We calculated the failure probability $P(F)$ of a model chip with 1000 interconnect segments subject to electromigration, in which a single failed segment fails the chip. The lognormal lifetime distribution of each segment was held fixed, and only the correlation $\rho$ between the logarithms of the lifetimes was varied. If $p_i$ is the probability that segment $i$ has failed by time $t$, then $\Sigma p_i$ is the mean number of failed segments per chip, whatever their dependence. All these segments lie in failed chips, so $\Sigma p_i/P(F)$ is the mean number of failed segments *per failed chip*. This cluster size is the reciprocal of the height in Fig. 1b. It includes segments that would have failed by $t$ had their stress continued after the first failure.

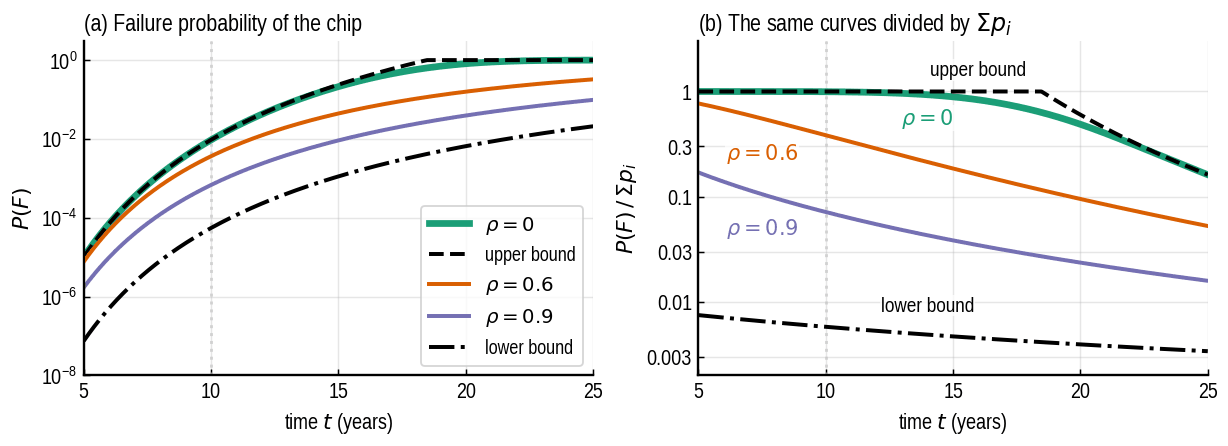

**Figure 1.** Effect of dependence between segments on chip failure. (a) Calculated failure probability by time $t$ for three lifetime correlations $\rho$. The bounds, $\min(1,\Sigma p_i)$ and $\max p_i$, hold for any form of dependence. (b) The same curves divided by $\Sigma p_i$. Dotted lines mark 10 years. The chip has 900 wide and 100 narrow segments at 378 K; the lifetime parameters are rough values for copper lines, so the absolute probabilities are not predictions for a real product.

At 5 years, the $\rho=0.6$ curve in Fig. 1b lies just below 0.8, which gives about 1.3 failed segments per failed chip. The mean excess over one is thus 0.3, so at most about 30% of the failed chips can contain a second failure. Even with this substantial correlation, most early chip failures come from one isolated segment. By the dotted line the cluster size has roughly doubled. The reciprocal of the $\rho=0.9$ curve at that line gives the corresponding number for more strongly coupled segments: there, multiple failures dominate the mean count, although the curve is still well above the lower bound.

The right-hand edge shows how correlation redistributes the same total damage. For $\rho=0$, nearly every chip has failed by 25 years (Fig. 1a), and the height of about 0.16 in Fig. 1b corresponds to some six failed segments per chip. For $\rho=0.6$, the height is about 0.05, or roughly 20 failed segments per failed chip, but only about 0.3 of the chips have failed. The product, $20\times0.3=6$, recovers the same mean over all chips. Correlation leaves the average number of failed segments unchanged and concentrates them in fewer chips.